# Correcting a learned potential by reweighting: what the gap spread costs

I take a slab of amorphous silica carrying one aminosilane molecule, with fixed composition, cell and temperature $T$. Its nuclei are classical, and its configurations $x$ fill a fixed domain $D$. A learned potential $U_L(x)$ generates the configurations and a reference method supplies $U_R(x)$. Both are finite on $D$. My conventions are

$$\Delta(x)=U_R(x)-U_L(x),\qquad \beta=\frac{1}{kT},\qquad w(x)=e^{-\beta\Delta(x)},$$

with $k$ the Boltzmann constant. The correction is $\delta F=F_R-F_L$, reference minus learned. The brackets $\langle\cdot\rangle_L$ and $\langle\cdot\rangle_R$ are canonical averages over $D$ with the potential named by the index.

## Problem 1. From two partition functions to one average

Express $\delta F$ and a reference average $\langle A\rangle_R$ through averages over the learned ensemble, and bound $\delta F$ from above.

**Solution.** The nuclear masses are the same in both descriptions, so the momentum factors cancel in $\delta F$. I need the configurational integrals alone:

$$Z_M=\int_D e^{-\beta U_M(x)}\,dx,\qquad M=L,R.$$

Writing $U_R=U_L+\Delta$ gives

$$\frac{Z_R}{Z_L}=\frac{\int_D e^{-\beta\Delta}e^{-\beta U_L}\,dx}{\int_D e^{-\beta U_L}\,dx}=\langle w\rangle_L .$$

Therefore

$$\delta F=-kT\ln\langle w\rangle_L .$$

The same substitution, with $A(x)$ in the numerator, gives

$$\langle A\rangle_R=\frac{\langle A\,w\rangle_L}{\langle w\rangle_L}.$$

The exponential is convex, so Jensen's inequality gives $\langle e^{-\beta\Delta}\rangle_L\ge e^{-\beta\langle\Delta\rangle_L}$. Taking $-kT\ln$ of both sides reverses the order:

$$\delta F\le\langle\Delta\rangle_L .$$

The mean gap over learned configurations is thus an upper bound on the correction. The spread of the gap must supply the rest.

## Problem 2. The correction for a Gaussian gap

Let $\Delta$ be Gaussian in the learned ensemble, with mean $m$ and standard deviation $s$. Find $\delta F$, and check it on a mechanical model in which the gap is Gaussian by construction.

**Solution.** For real $t$ I complete the square in the exponent:

$$-t\Delta-\frac{(\Delta-m)^2}{2s^2}=-\frac{(\Delta-m+ts^2)^2}{2s^2}-tm+\frac{t^2s^2}{2}.$$

The first term on the right is a Gaussian of unchanged width, so its normalised integral is 1. This leaves

$$\langle e^{-t\Delta}\rangle_L=e^{-tm+t^2s^2/2}.$$

Setting $t=\beta$ and using Problem 1,

$$\boxed{\delta F=m-\frac{s^2}{2kT}}$$

The spread lowers the reference free energy, in agreement with the bound $\delta F\le m$.

For the check I take one coordinate $q$ on the whole line, with

$$U_L=\tfrac12\kappa q^2,\qquad U_R=\tfrac12\kappa q^2+fq+d,\qquad \kappa>0.$$

In the learned ensemble $q$ is Gaussian with mean zero and variance $kT/\kappa$. The gap $fq+d$ is then Gaussian with $m=d$ and $s^2=f^2kT/\kappa$. The boxed formula predicts $\delta F=d-f^2/(2\kappa)$.

Directly, $U_R=\tfrac12\kappa(q+f/\kappa)^2+d-f^2/(2\kappa)$. This is the learned well, displaced and shifted in energy by $d-f^2/(2\kappa)$. A displacement leaves the integral over the whole line unchanged, so the energy shift is the free-energy difference. The two routes agree.

## Problem 3. Where the important configurations lie

Find the distribution of the gap in the reference ensemble. Which fraction of the learned configurations is expected to carry the lower half of the reference distribution?

**Solution.** Let $p_L(\Delta)$ and $p_R(\Delta)$ be the gap densities in the two ensembles. Problem 1, applied to a narrow window of $\Delta$, gives

$$p_R(\Delta)=\frac{e^{-\beta\Delta}p_L(\Delta)}{\langle w\rangle_L}.$$

The square completed in Problem 2, with $t=\beta$, shows that $p_R$ is Gaussian with the same $s$ and with mean

$$\langle\Delta\rangle_R=m-\frac{s^2}{kT}.$$

The two means are $s^2/(kT)$ apart. Measured in standard deviations, their distance is

$$a=\frac{s}{kT}.$$

The correction is their midpoint:

$$\delta F=\tfrac12\left(\langle\Delta\rangle_L+\langle\Delta\rangle_R\right).$$

This fixes a sign that depends on where the mean is taken. With the mean gap from reference configurations, the correction reads $\delta F=\langle\Delta\rangle_R+s^2/(2kT)$.

Half of the reference distribution lies below $\langle\Delta\rangle_R$. The learned ensemble puts the fraction

$$\phi=\int_{-\infty}^{-a}\frac{e^{-z^2/2}}{\sqrt{2\pi}}\,dz=\tfrac12\,\mathrm{erfc}\!\left(\frac{a}{\sqrt2}\right)$$

of its configurations there. Half of the expected total weight therefore rests on the fraction $\phi$ of the sample.

## Problem 4. The effective sample number

I draw $N$ independent configurations from the learned ensemble and give number $i$ the weight $w_i=e^{-\beta\Delta_i}$. Let $A$ be an observable that is statistically independent of $\Delta$ in the learned ensemble and has variance $\sigma_A^2$. How many equally weighted configurations would give the same variance of the mean of $A$? Find the large-$N$ form for a Gaussian gap.

**Solution.** The reweighted estimate is

$$\hat A=\frac{\sum_i w_iA_i}{\sum_i w_i}.$$

I hold the gaps fixed. The $A_i$ are then independent with variance $\sigma_A^2$, and

$$\mathrm{Var}(\hat A)=\sigma_A^2\,\frac{\sum_i w_i^2}{\left(\sum_i w_i\right)^2}.$$

An unweighted mean of $K$ independent values has variance $\sigma_A^2/K$. Equating the two gives

$$K=\frac{\left(\sum_i w_i\right)^2}{\sum_i w_i^2}.$$

Equal weights give $K=N$. Since the weights are positive, $(\sum_i w_i)^2\ge\sum_i w_i^2$, and so $K\ge1$ for every sample.

For the large-$N$ form I divide both sums by $N$. The law of large numbers then gives

$$\frac KN\to\frac{\langle w\rangle_L^2}{\langle w^2\rangle_L}.$$

I define $N_{\rm eff}$ as $N$ times this limit. Problem 2 supplies both moments, with $t=\beta$ and $t=2\beta$:

$$\langle w\rangle_L^2=e^{-2\beta m+\beta^2s^2},\qquad \langle w^2\rangle_L=e^{-2\beta m+2\beta^2s^2}.$$

Their ratio is free of $m$:

$$\boxed{N_{\rm eff}=N\,e^{-s^2/(kT)^2}=N\,e^{-a^2}}$$

A constant offset between the two energy scales changes $\delta F$ but costs no samples. The spread sets the cost.

## Problem 5. The price of a free energy

Estimate $\delta F$ by $-kT\ln\bar w$, where $\bar w$ is the sample mean of the weights. Find the standard error to leading order at large $N$, and the $N$ that brings it down to a tolerance $\eta$.

**Solution.** I write $\bar w=\langle w\rangle_L(1+\epsilon)$. The relative deviation $\epsilon$ has mean zero, and independence of the configurations gives

$$\mathrm{Var}(\epsilon)=\frac1N\left(\frac{\langle w^2\rangle_L}{\langle w\rangle_L^2}-1\right)=\frac{e^{a^2}-1}{N}=\frac1{N_{\rm eff}}-\frac1N .$$

For large $N$ I expand $\ln(1+\epsilon)=\epsilon+O(\epsilon^2)$. The error of the estimate is $-kT\epsilon$ to leading order, with standard deviation

$$\eta_w=kT\sqrt{\frac{e^{a^2}-1}{N}} .$$

Setting $\eta_w=\eta$ and solving for $N$,

$$N_w(\eta)=\left(\frac{kT}{\eta}\right)^2\left(e^{a^2}-1\right).$$

At fixed temperature and tolerance, the number of reference calculations grows as the exponential of $s^2/(kT)^2$ once $a$ is large. For $a\to0$ the bracket tends to $a^2$, and $\eta_w$ tends to $s/\sqrt N$, the standard error of the plain mean gap.

## Problem 6. Is the exponential cost in the free energy or in the weights?

The Gaussian premise allows a second estimator, $\hat m-\hat s^2/(2kT)$, built from the sample mean and sample variance of the gap. Find its leading standard error and compare it with $\eta_w$.

**Solution.** I put $\Delta_i=m+sz_i$ with $z_i$ standard normal. To leading order the sample variance is the mean of $(\Delta_i-m)^2$, because the square of the error of $\hat m$ is of order $1/N$. The deviation of the estimator from $\delta F$ is then the mean over $i$ of

$$kT\left[a z_i-\frac{a^2}{2}(z_i^2-1)\right].$$

The moments are $\langle z^2\rangle=1$, $\langle z(z^2-1)\rangle=0$ and $\langle(z^2-1)^2\rangle=2$. Hence

$$\eta_c=kT\sqrt{\frac{a^2+a^4/2}{N}} .$$

The numerator holds the first two terms of the series

$$e^{a^2}-1=a^2+\frac{a^4}{2}+\frac{a^6}{6}+\dots$$

All omitted terms are positive, so $\eta_c<\eta_w$ for every $a>0$. The cost of this estimator grows as a polynomial in $a$. The exponential cost therefore belongs to the weights.

The cheaper estimator spends the Gaussian premise. For a gap with a convergent cumulant series,

$$\delta F=-kT\sum_{n\ge1}\frac{(-\beta)^n\kappa_n}{n!}=\kappa_1-\frac{\kappa_2}{2kT}+\frac{\kappa_3}{6(kT)^2}-\dots$$

A third cumulant $\kappa_3$ thus adds a term that $\hat m-\hat s^2/(2kT)$ misses at any $N$. The weighted estimator converges to $-kT\ln\langle w\rangle_L$ without the Gaussian premise, provided that $\langle w\rangle_L$ is finite.

## Problem 7. Enlarging the cell

Let the gap be a sum of $n$ independent Gaussian contributions from equal regions of the slab, each with mean $m_1$ and standard deviation $s_1$. How do the correction and the effective fraction scale with $n$?

**Solution.** Means and variances of independent terms add, so $m=nm_1$ and $s^2=ns_1^2$. The boxed results become

$$\delta F=n\left(m_1-\frac{s_1^2}{2kT}\right),\qquad \frac{N_{\rm eff}}{N}=\left(e^{-s_1^2/(kT)^2}\right)^n .$$

The correction is linear in the size of the cell, while the effective fraction is a power with the size as its exponent. Doubling a cell replaces $a^2$ by $2a^2$. At fixed absolute tolerance this multiplies the required number of configurations by

$$\frac{e^{2a^2}-1}{e^{a^2}-1}=e^{a^2}+1 .$$

## Problem 8. The aminosilane on amorphous silica

The slab is held at 700 K, and the gap of the whole cell is Gaussian with $s=$ 0.12 eV. I have $N=$ 2000 independent learned configurations with reference energies. For the mean gap I use an assumed value of 0.05 eV, so the total correction below belongs to this model. Find the correction, the effective sample number, the standard errors and the number of configurations for a tolerance of 5 meV.

**Solution.** The thermal energy is $kT=$ 0.06032 eV, so the spread in thermal units is $a=$ 1.99.

*Correction.* The spread contributes $-s^2/(2kT)=$ −0.119 eV. With the assumed mean gap,

$\delta F=$ −0.0694 eV.

The mean gap is positive here and the correction is negative: the spread reverses the sign. Stopping at the mean gap would give the wrong direction.

*Overlap.* The mean gap in the reference ensemble is −0.189 eV. The fraction of learned configurations below it is $\phi=$ 0.0233. On average, 47 of my configurations carry half of the expected weight.

*Effective number.* The effective fraction is $e^{-a^2}=$ 0.0191, which gives

$N_{\rm eff}=$ 38.2.

An observable independent of the gap has a standard error of 0.162 $\sigma_A$ after reweighting. The unweighted mean over the same sample has 0.0224 $\sigma_A$.

*Free-energy error.* The leading-order standard error is $\eta_w=$ 9.66 meV from the weights and $\eta_c=$ 4.63 meV from the mean and variance. The second value rests on the Gaussian premise in the way shown in Problem 6.

*Required number.* I evaluate $N_w(\eta)$ at the stated tolerance for three spreads: half the given one, the given one, and that of a doubled cell with independent, equal halves.

| Case | $s$ (eV) | $N_{\rm eff}/N$ | $N_w$ |
|---|---|---|---|
| Half the spread | 0.0600 | 0.372 | 246 |
| Given spread | 0.12 | 0.0191 | 7470 |
| Doubled cell | 0.170 | 3.65 × 10⁻⁴ | 3.98 × 10⁵ |

Doubling the cell multiplies the required number by $e^{a^2}+1=$ 53.3. For that cell my present sample would have $Ne^{-2a^2}=$ 0.730. This is below 1, whereas the sample quantity $K$ of Problem 4 cannot fall below 1. The large-$N$ limit is therefore not reached for the doubled cell with this sample, and a value of $K$ computed from it would overstate $N_{\rm eff}$.

The spread $s$ is varied in the figure, which shows the number of configurations each estimator of $\delta F$ needs for a Gaussian gap, with the temperature held at 700 K and the tolerance at 5 meV. The two curves nearly coincide at small spread and separate as the exponential in the weights takes over. At the given spread my 2000 configurations are enough for the estimator from the mean and variance, but not for the weights.

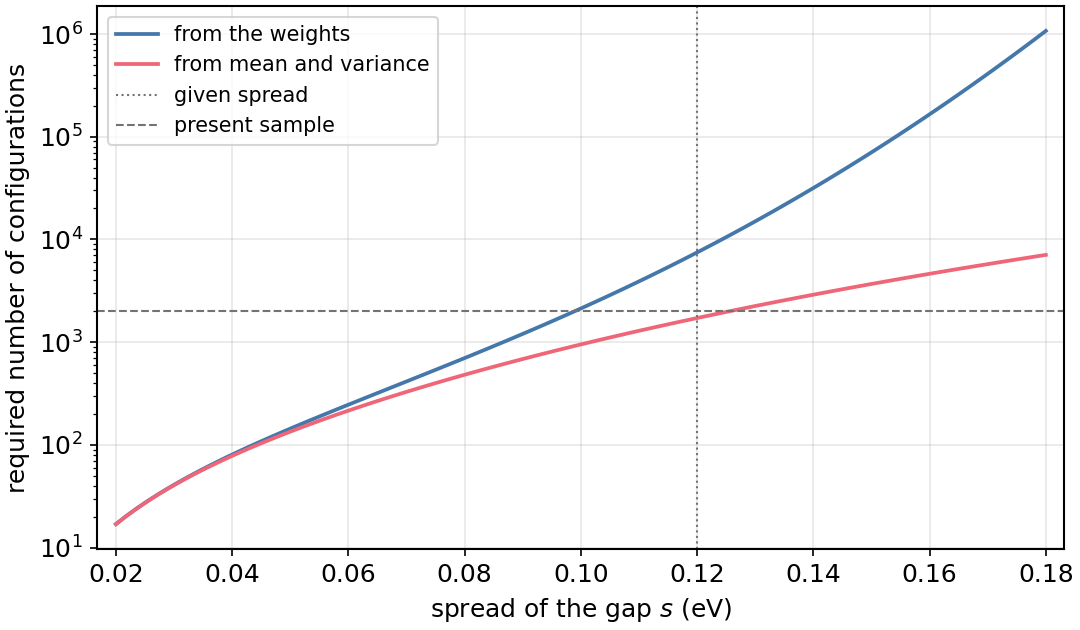

*Target for the learned potential.* To keep at least half of the configurations effective I need $e^{-a^2}\ge\tfrac12$, or

$$s\le kT\sqrt{\ln2}.$$

At this temperature the limit is 0.0502 eV for the gap of the whole cell. By Problem 7, a cell of $n$ independent equal regions meets it when each region has a spread of at most $kT\sqrt{\ln 2/n}$.